SPIN PUMPING BY A PRECESSING MAGNETISATION

1. Premises and conventions

A ferromagnetic film F of area A and thickness d touches a normal metal N on one face and an insulator on the other. Its magnetisation is M = M_s m(t), with |m| = 1 and m uniform.

(a) Electrons in N occupy n_c transverse channels at the Fermi energy. An electron that enters F returns to N, so F is described by a reflection matrix.
(b) Scattering in F has no spin–orbit coupling and no spin flips relative to m.
(c) The precession is adiabatic: the reflection matrix at time t is that of the frozen m(t). It is taken independent of energy.
(d) N is a perfect spin sink: electrons arriving at F from N are unpolarised and have the Fermi distribution f(E).

σ is the vector of Pauli matrices and ħσ/2 the electron's spin angular momentum. Time factors are exp(−iEt/ħ). A dot denotes d/dt, † the adjoint and * the complex conjugate. The label ↑ means σ parallel to +m, and ↓ means σ antiparallel to m. The spin current I_s is the angular momentum per unit time that flows from F into N.

2. Reflection matrix

By (b), reflection is diagonal in the spin basis along m, and the n_c × n_c blocks r↑ and r↓ do not depend on the direction of m. With the projectors P± = (1 ± σ·m)/2,

S(t) = r↑ P₊ + r↓ P₋.

Particle conservation and (a) make r↑ and r↓ unitary. Hence SS† = 1. The time dependence sits in m alone:

Ṡ = ½ (r↑ − r↓) σ·ṁ.

3. Emitted current

Let a_μ(t) and b_μ(t) be the incoming and outgoing amplitudes in N, where μ combines channel and spin. They are normalised so that a_μ†a_μ is a number of electrons per unit time. By (c), b(t) = S(t)a(t). By (d),

⟨a_μ†(t₁) a_ν(t₂)⟩ = δ_μν φ(t₁ − t₂),
φ(τ) = (1/h) ∫ dE f(E) exp(iEτ/ħ).

The outgoing correlations are therefore

⟨b_ν†(t₁) b_μ(t₂)⟩ = [S(t₂)S†(t₁)]_μν φ(t₁ − t₂).

Set t₁ = t + τ/2 and t₂ = t − τ/2, and expand in τ:

S(t₂)S†(t₁) = 1 + (τ/2)(SṠ† − ṠS†) + O(τ²).

Differentiating SS† = 1 gives SṠ† = −ṠS†, so

S(t₂)S†(t₁) = 1 − τ ṠS† + O(τ²).

The 1 cancels against the incoming current. For the next term, integrate φ by parts, with a convergence factor at E → −∞:

τφ(τ) = (1/2πi) ∫ dE (−df/dE) exp(iEτ/ħ) → 1/(2πi) as τ → 0.

The O(τ²) terms times φ vanish in this limit. The net outgoing current matrix is

J = −ṠS†/(2πi) = (i/2π) ṠS†.

It holds at any temperature, because ∫ dE (−df/dE) = 1.

4. Trace over channels

Define the mixing conductance, as a dimensionless number, by

G = Tr(1 − r↑ r↓†),

with the trace over channels. Then G* = Tr(1 − r↓ r↑†). Since P₊ and P₋ are orthogonal projectors and the blocks are unitary,

Tr ṠS† = ½ σ·ṁ [Tr(1 − r↓r↑†) P₊ − Tr(1 − r↑r↓†) P₋]
= ½ σ·ṁ [G*P₊ − G P₋]
= ½ σ·ṁ [Re G σ·m − i Im G].

From |m| = 1 follows m·ṁ = 0, and the Pauli product rule gives

(σ·ṁ)(σ·m) = iσ·(ṁ × m) = −iσ·(m × ṁ).

Thus

Tr J = (1/4π) [Re G σ·(m × ṁ) + Im G σ·ṁ].

The spin current is I_s = (ħ/2) tr(σ Tr J), where tr runs over spin. With tr(σ_i σ_j) = 2δ_ij,

I_s = (ħ/4π) [Re G m × ṁ + Im G ṁ].

The sign of the second term belongs to the stated labels. If ↑ denotes σ antiparallel to m instead, r↑ and r↓ change places, G becomes G*, and the second term carries a minus sign. The first term is unchanged.

Unitarity also fixes the sign of Re G:

Tr[(r↑ − r↓)(r↑ − r↓)†] = 2n_c − 2 Re Tr(r↑r↓†) = 2 Re G ≥ 0.

5. Direct-current part

Let m precess counterclockwise about z at angular frequency ω > 0 and fixed cone angle θ:

m = (sin θ cos ωt, sin θ sin ωt, cos θ).

Then

m × ṁ = ω (−sin θ cos θ cos ωt, −sin θ cos θ sin ωt, sin²θ).

Over one period the x and y components average to zero, and so does ṁ. What remains is

I_dc = (ħω/4π) Re G sin²θ, polarised along +z.

Check by counting energy quanta. Write S(t) = Σ_n S_n exp(−inωt), where n is the number of quanta ħω gained by the electron. The component S₁ turns spin down into spin up, and S₋₁ does the reverse. Each has the channel matrix

B sin θ, with B = (r↑ − r↓)/2.

The integrated change of occupation for a gain of n quanta is

∫ dE [f(E − nħω) − f(E)] = nħω.

Dividing by h, the process n = 1 gives a surplus (ω/2π) Tr(BB†) sin²θ of outgoing spin-up electrons, and n = −1 gives an equal deficit of outgoing spin-down electrons. Each contributes +ħ/2 per electron to the z component, so

I_dc = ħ (ω/2π) Tr(BB†) sin²θ.

Section 4 gives Tr(BB†) = Re G/2, which reproduces the result.

6. Added damping

Let γ = g_L μ_B/ħ > 0, where g_L is the Landé factor of the film. The electron's moment is opposite to its angular momentum, so the film carries

L = −(M_s A d/γ) m.

Conservation of angular momentum gives (dL/dt)_pump = −I_s. Hence

ṁ_pump = γ I_s/(M_s A d).

With g = G/A, the mixing conductance per area, define

α_p = g_L μ_B Re g/(4π M_s d),
β_p = g_L μ_B Im g/(4π M_s d).

Then ṁ_pump = α_p m × ṁ + β_p ṁ. Take the film without pumping to obey the Landau–Lifshitz–Gilbert equation in SI units, with effective field H and damping α₀. Adding the pumped torque gives

ṁ = −γμ₀ m × H + (α₀ + α_p) m × ṁ + β_p ṁ.

Moving the last term to the left and dividing by 1 − β_p, for β_p < 1, gives an equation of the same form with

γ_eff = γ/(1 − β_p), α_eff = (α₀ + α_p)/(1 − β_p).

For Im g = 0 the damping rises by

Δα = α_p = g_L μ_B Re g/(4π M_s d).

The sign can be read from the z component. For the precession of section 5, the pumping contributes α_p ω sin²θ ≥ 0 to dm_z/dt. It drives m towards +z and closes the cone.

7. Numerical illustration

Take a model bilayer of the permalloy/Pt kind, driven at a frequency ω/2π = 10 GHz. All its parameters are assumed:

Re g = 3 × 10¹⁹ m⁻², Im g = 0
M_s = 8 × 10⁵ A/m
d = 5 nm
g_L = 2.1
θ = 2°

The metal is assumed to be a perfect spin sink. Section 6 gives the added damping

Δα = 0.0116.

The dc spin current density is j_dc = I_dc/A:

j_dc = (ħω/4π) Re g sin²θ = 1.93 × 10⁻⁸ J/m².

Multiplication by 2e/ħ, with e the elementary charge, expresses it in charge-current units:

(2e/ħ) j_dc = e (ω/2π) Re g sin²θ = 5.85 × 10⁷ A/m².

These values belong to the model bilayer. At fixed Re g, M_s and g_L, doubling d halves Δα to 0.00581, while j_dc at the same cone angle is unchanged, since d does not enter it.

Doubling or halving Re g from the model value is compared with keeping it at 3 × 10¹⁹ m⁻², in a plot of Δα against d with Im g = 0, M_s = 8 × 10⁵ A/m and g_L = 2.1 held fixed. Each curve falls as 1/d, so the pumping contributes most in the thinnest films. At any thickness Δα is proportional to Re g, and doubling Re g offsets a doubling of d.

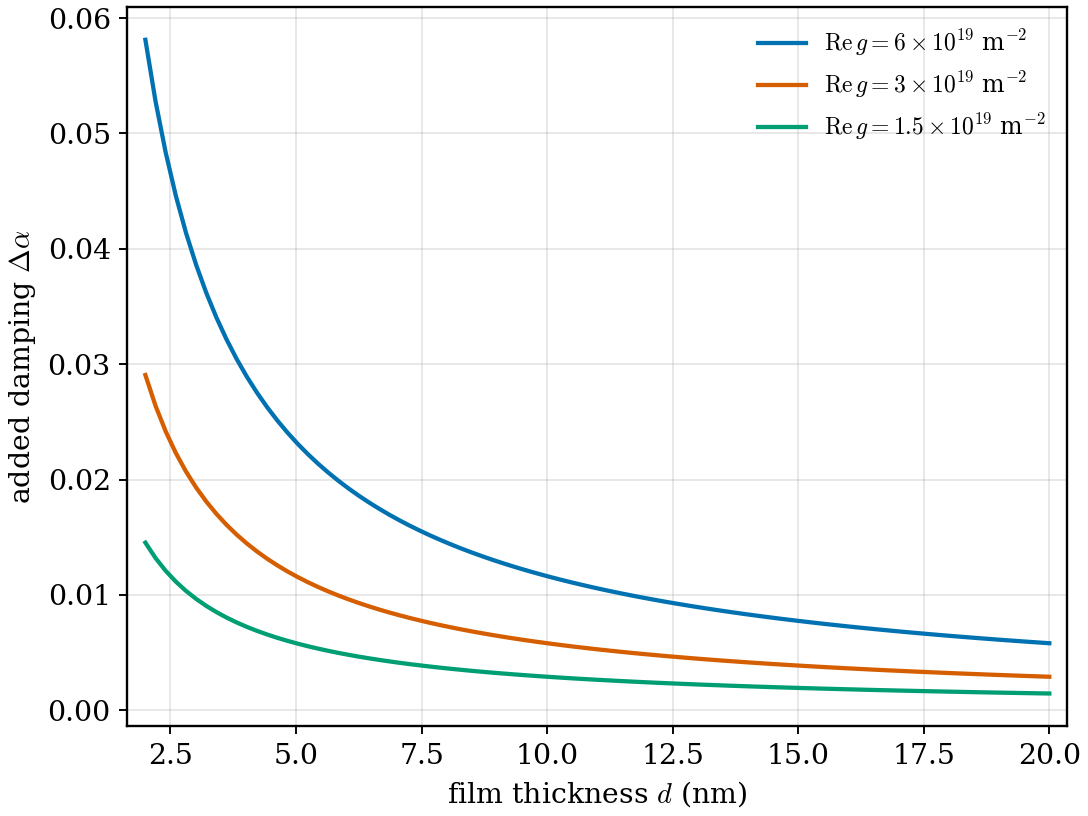

